# Silane in air at 1 atm and 300 K: which changes start or stop radical branching, and by how much?

I have a mixture of 2 % silane in air at 1 atm and 300 K, and I describe its radical chemistry with this scheme:

- $\mathrm{SiH_3 + O_2 \to SiH_3O + O}$, rate constant $k_1$
- $\mathrm{SiH_3 + O_2 + M \to}$ inert products, rate constant $k_2$
- O, OH and SiH₃O each react with SiH₄ and give SiH₃ back.

I know the claim that radicals multiply when $[\mathrm M]<2k_1/k_2$. What I can't do is use it to predict a response. Suppose I change one thing at a time:

1. lower the pressure;
2. double the silane fraction;
3. replace half of the oxygen by nitrogen at constant pressure;
4. add nitrogen to a closed vessel until the pressure has doubled;
5. warm the gas to 325 K, either vented or sealed.

My instinct says that more fuel favours branching, and that nitrogen works against it however it is added. Is that right? Can the sign and rough size of each effect be seen before computing anything?

---

## Answer

Your instinct fails for the fuel, and for one of the two ways of adding nitrogen. The total density $[\mathrm M]$ and the two rate constants decide *whether* radicals multiply. At fixed $[\mathrm M]$ and fixed rate constants, silane and oxygen affect only *how fast* they multiply or die out. Once these two roles are separated, each response can be predicted in a line or two.

### Premises

The regeneration steps are

$$\mathrm{O+SiH_4\to OH+SiH_3},\qquad \mathrm{OH+SiH_4\to H_2O+SiH_3},$$
$$\mathrm{SiH_3O+SiH_4\to SiH_3OH+SiH_3}.$$

I treat an ideal, well-mixed gas at fixed temperature. Radicals are so scarce that they neither react with each other nor deplete SiH₄ and O₂. Walls are left out, and all molecules count equally as the third body M. Air is 21 % O₂ and the rest N₂.

The numbers belong to a model with assumed rate constants:

- $k_1$ = 10⁻¹² cm³ s⁻¹;
- $k_2$ = 10⁻³¹ cm⁶ s⁻¹ at 300 K;
- a common constant $k_r$ = 10⁻¹¹ cm³ s⁻¹ for the three regeneration steps.

I also assume that $k_1$ and $k_r$ do not depend on temperature, while $k_2\propto T^{-n}$ with an assumed $n$ = 2.

### What decides the sign

Follow one SiH₃ through the branching step. It disappears and leaves one SiH₃O and one O. The SiH₃O returns one SiH₃. The O returns one SiH₃ plus an OH, and the OH returns another SiH₃. One radical has become three, a net gain of two. The step with M is a net loss of one.

To turn this count into a balance, give each radical the number of SiH₃ it will eventually return:

$$N=[\mathrm{SiH_3}]+2[\mathrm O]+[\mathrm{OH}]+[\mathrm{SiH_3O}].$$

Regeneration doesn't change $N$. For instance, O (worth 2) becomes SiH₃ and OH (worth 1 each). The branching step changes $N$ by $-1+1+2=+2$, and the terminating step changes it by $-1$. Therefore

$$\frac{dN}{dt}=(2k_1-k_2[\mathrm M])\,[\mathrm{O_2}]\,[\mathrm{SiH_3}].$$

The sign is that of the bracket, whatever the speeds of the regeneration steps. The radical population grows for

$$[\mathrm M]<\frac{2k_1}{k_2},\qquad\text{or}\qquad p<p^*=\frac{2k_1k_BT}{k_2}.$$

A convenient measure is the ratio of gain to loss,

$$\beta=\frac{2k_1}{k_2[\mathrm M]},$$

with growth for $\beta>1$ and decay for $\beta<1$.

In the model, $p^*$ = 0.818 atm at 300 K. Your mixture at 1 atm has $\beta$ = 0.818, so it lies above the pressure limit and a small seed of radicals dies out. The fuel and oxidiser are still there, however, and a change that lifts $\beta$ above 1 lets the next seed grow. That is the sense in which the mixture is metastable to branching.

### What decides the speed

Near the limit $N$ changes slowly, so O, OH and SiH₃O nearly keep up with SiH₃. Setting production equal to consumption for each gives

$$[\mathrm O]=[\mathrm{OH}]=[\mathrm{SiH_3O}]=\frac{k_1[\mathrm{O_2}]}{k_r[\mathrm{SiH_4}]}[\mathrm{SiH_3}].$$

With weights 2, 1 and 1, these three contribute four such terms to $N$. Insert this into the balance and write $N\propto e^{\lambda t}$:

$$\lambda\approx\lambda_{\rm est}=\frac{2k_1-k_2[\mathrm M]}{\dfrac{1}{[\mathrm{O_2}]}+\dfrac{4k_1}{k_r[\mathrm{SiH_4}]}}.$$

This is the formula to reason with. The numerator contains the sign. The denominator adds two waiting times in series: one for SiH₃ to meet oxygen, one for the other radicals to meet silane. In your mixture the silane term is 4.12 times the oxygen term, so silane is the main bottleneck.

For the calculation I drop the slow-change assumption. Let all four concentrations vary as $e^{\lambda t}$, and define

$$a=k_1[\mathrm{O_2}],\quad b=k_2[\mathrm{O_2}][\mathrm M],\quad r=k_r[\mathrm{SiH_4}],\quad q=\frac{r}{\lambda+r}.$$

The O and SiH₃O equations each return SiH₃ at the rate $aq[\mathrm{SiH_3}]$, and the OH equation returns it at the rate $aq^2[\mathrm{SiH_3}]$. The SiH₃ equation then becomes

$$\lambda+a+b=a\,(2q+q^2).$$

For $\lambda>-r$ the left side rises and the right side falls, from infinity towards zero, so there is one root in this range. Its radical concentrations are all positive. The rate matrix has non-negative off-diagonal elements and links every radical to every other, so by the Perron–Frobenius theorem this root is the exponent that dominates at long times. At $\lambda=0$ the two sides are $a+b$ and $3a$, which puts the root above zero exactly when $b<2a$. That is the same limit again.

The estimate has a definite bias. The right side is convex in $\lambda$, and $\lambda_{\rm est}$ follows from replacing it by its tangent at zero, $a(3-4\lambda/r)$. A convex curve lies on or above its tangent, so the true root is never below $\lambda_{\rm est}$. The estimate therefore understates growth and overstates decay.

**Starting point.** The estimate is −4.39 × 10⁵ s⁻¹, and the full equation gives $\lambda$ = −4.02 × 10⁵ s⁻¹. The minus sign means decay.

### 1. Lower the pressure

**Reasoning.** At fixed temperature and composition, $\beta\propto1/p$. Going from 1 to 0.5 atm doubles $\beta$, and that carries it past 1. Decay turns into growth.

The speed needs a second thought, because oxygen and silane are thinned out as well. Both terms of the denominator scale as $1/p$, so

$$\lambda_{\rm est}\propto p\left(1-\frac{p}{p^*}\right).$$

This is a parabola with zeros at $p=0$ and $p=p^*$ and its top at $p^*/2$, here 0.409 atm. Pumping down from 1 atm first starts the growth, but pumping far below the top slows it again. At 0.1 atm the estimated growth rate is 0.452 times that at 0.5 atm.

**Calculation.** At 0.5 atm, $\lambda$ = 4.51 × 10⁵ s⁻¹. At 0.1 atm, $\lambda$ = 2.54 × 10⁵ s⁻¹. Both are positive, and the second is the smaller, as predicted. The ratio from the full equation is 0.564.

So a lower pressure gives a larger margin $\beta$ without necessarily giving a larger growth rate.

### 2. Double the silane fraction

**Reasoning.** The pressure and temperature are the same, hence so is $[\mathrm M]$, and $\beta$ doesn't move. The extra fuel can't turn decay into growth. It does shorten the wait for silane, so what was happening already happens faster. Here that is decay.

Doubling $[\mathrm{SiH_4}]$ halves the larger term in the denominator and leaves the other nearly as it was; the added silane displaces a little air. The rate must therefore rise by less than a factor of 2. The estimate gives a factor of 1.66.

**Calculation.** With 4 % silane, $\lambda$ = −6.86 × 10⁵ s⁻¹. The decay is faster by a factor of 1.71.

This is where "more fuel favours branching" goes wrong. Each silane molecule that meets an O, OH or SiH₃O hands back an SiH₃, and that SiH₃ must then choose between branching and termination. More silane makes the choices come sooner without changing their odds. Below the pressure limit the same change would speed up growth.

### 3. Replace half of the oxygen by nitrogen at constant pressure

**Reasoning.** Again $[\mathrm M]$ is fixed, so $\beta$ and the sign stay put. Branching and termination both need one O₂, and oxygen cancels from their ratio.

The oxygen term in the denominator doubles, so the decay slows down. Since this is the smaller of the two terms, the rate falls by much less than half. The estimate gives a factor of 0.836.

**Calculation.** $\lambda$ = −3.45 × 10⁵ s⁻¹, which is 0.858 times the starting value.

Used this way, nitrogen makes the radicals in your mixture live *longer*. In a mixture below the limit it would slow the growth, but within these premises it could not reverse it.

All three curves pass through zero at the same pressure $p^*$; on either side of it, doubling the silane makes growth or decay faster, and replacing half of the oxygen makes it slower. They show $\lambda$ from the full equation against the total pressure, for your starting composition and for changes 2 and 3, with the temperature held at 300 K and the rate constants fixed.

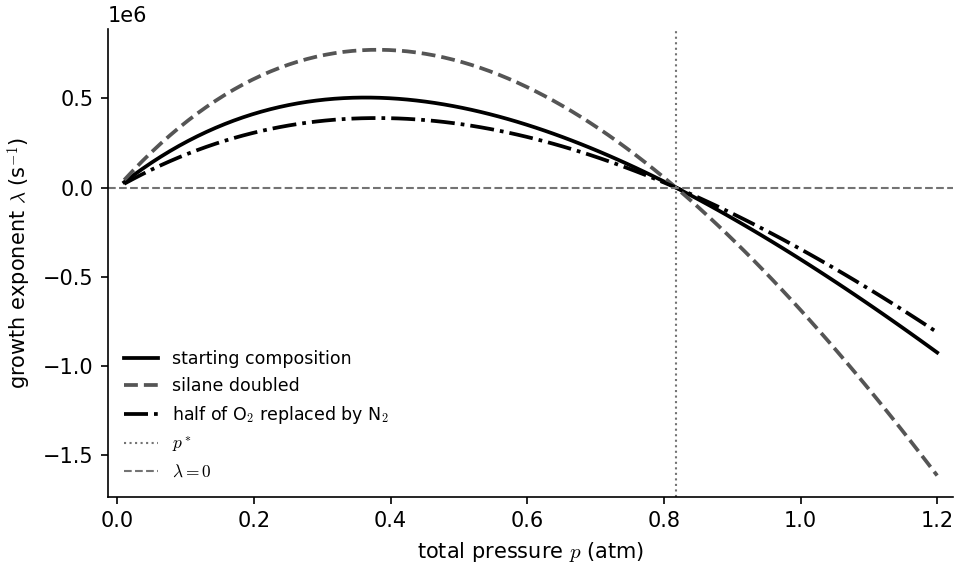

### 4. Add nitrogen to a closed vessel until the pressure doubles

**Reasoning.** Let the gas return to 300 K after filling. Now $[\mathrm{O_2}]$ and $[\mathrm{SiH_4}]$ are unchanged, while $[\mathrm M]$ has doubled. The ratio $\beta$ is halved and the mixture moves further into the decaying region.

The denominator of the estimate is unchanged, so the whole effect is in the numerator $2k_1-k_2[\mathrm M]$. That numerator was a small difference between two larger terms, and doubling one of them multiplies the difference by more than 2. The estimate gives a factor of 6.48. The convexity argument says that this overstates the decay. There is a floor as well: $\lambda$ can't fall below $-k_r[\mathrm{SiH_4}]$, because O, OH and SiH₃O still have to find a silane molecule before they can pass on their radical.

**Calculation.** $\lambda$ = −1.75 × 10⁶ s⁻¹, a decay 4.36 times as fast as at the start.

Compare this with change 3. The same gas slowed the decay there and speeds it up here. What matters is whether nitrogen *replaces* molecules or is *added* to them.

### 5. Warm the gas to 325 K

**Reasoning.** In a sealed vessel $[\mathrm M]$ is constant, and the assumed fall of $k_2$ gives $\beta\propto T^{n}$. In a vented vessel the pressure is constant and $[\mathrm M]\propto1/T$, which adds one more power: $\beta\propto T^{n+1}$. Both push towards growth, and venting pushes harder.

To reach the limit, $\beta$ must rise by a factor of 1.223. Warming to 325 K supplies

- 1.271 when vented, which is enough;
- 1.174 when sealed, which is too little.

So the same warming should start growth in the vented vessel and leave decay in the sealed one. Both exponents should be small compared with the starting decay, since both states lie close to the limit.

The crossing temperatures follow from $\beta=1$. If $\beta_0$ is the starting value,

$$T_{\rm vented}=T_0\,\beta_0^{-1/(n+1)},\qquad T_{\rm sealed}=T_0\,\beta_0^{-1/n}.$$

**Calculation.** The crossings are at 320.8 K and 331.8 K, on either side of 325 K. At 325 K the vented gas has $\lambda$ = 7.00 × 10⁴ s⁻¹ and the sealed gas has $\lambda$ = −8.17 × 10⁴ s⁻¹. The signs differ, as predicted.

### All changes side by side

Each row changes the starting mixture in one way. A positive $\lambda$ is growth.

| Change | $\beta$ | $\lambda_{\rm est}$ (s⁻¹) | $\lambda$ (s⁻¹) |
|---|---|---|---|
| none | 0.818 | −4.39 × 10⁵ | −4.02 × 10⁵ |
| pressure 0.5 atm | 1.64 | 3.82 × 10⁵ | 4.51 × 10⁵ |
| pressure 0.1 atm | 8.18 | 1.73 × 10⁵ | 2.54 × 10⁵ |
| silane doubled | 0.818 | −7.30 × 10⁵ | −6.86 × 10⁵ |
| half of O₂ replaced by N₂ | 0.818 | −3.67 × 10⁵ | −3.45 × 10⁵ |
| N₂ added, pressure doubled | 0.409 | −2.85 × 10⁶ | −1.75 × 10⁶ |
| 325 K, vented | 1.04 | 6.90 × 10⁴ | 7.00 × 10⁴ |
| 325 K, sealed | 0.959 | −8.31 × 10⁴ | −8.17 × 10⁴ |

The estimate gets every sign right, and in every row it lies below the full result, as the tangent argument requires.

### How to predict the next change yourself

Ask two questions, in this order.

1. **Does the change alter $k_1$, $k_2$ or the total density?** If not, growth stays growth and decay stays decay. If it does, compare the factor by which $\beta$ changes with the factor needed to reach 1.
2. **Which waiting time does it alter?** With $[\mathrm M]$, the rate constants and the other reactant unchanged, more oxygen or more silane speeds up whichever process is already under way, and the larger term in the denominator responds more strongly.

A negative $\lambda$ here is a statement about this radical scheme at fixed temperature. Heat release is not in the equations, so a negative $\lambda$ does not show that the mixture is safe from thermal ignition.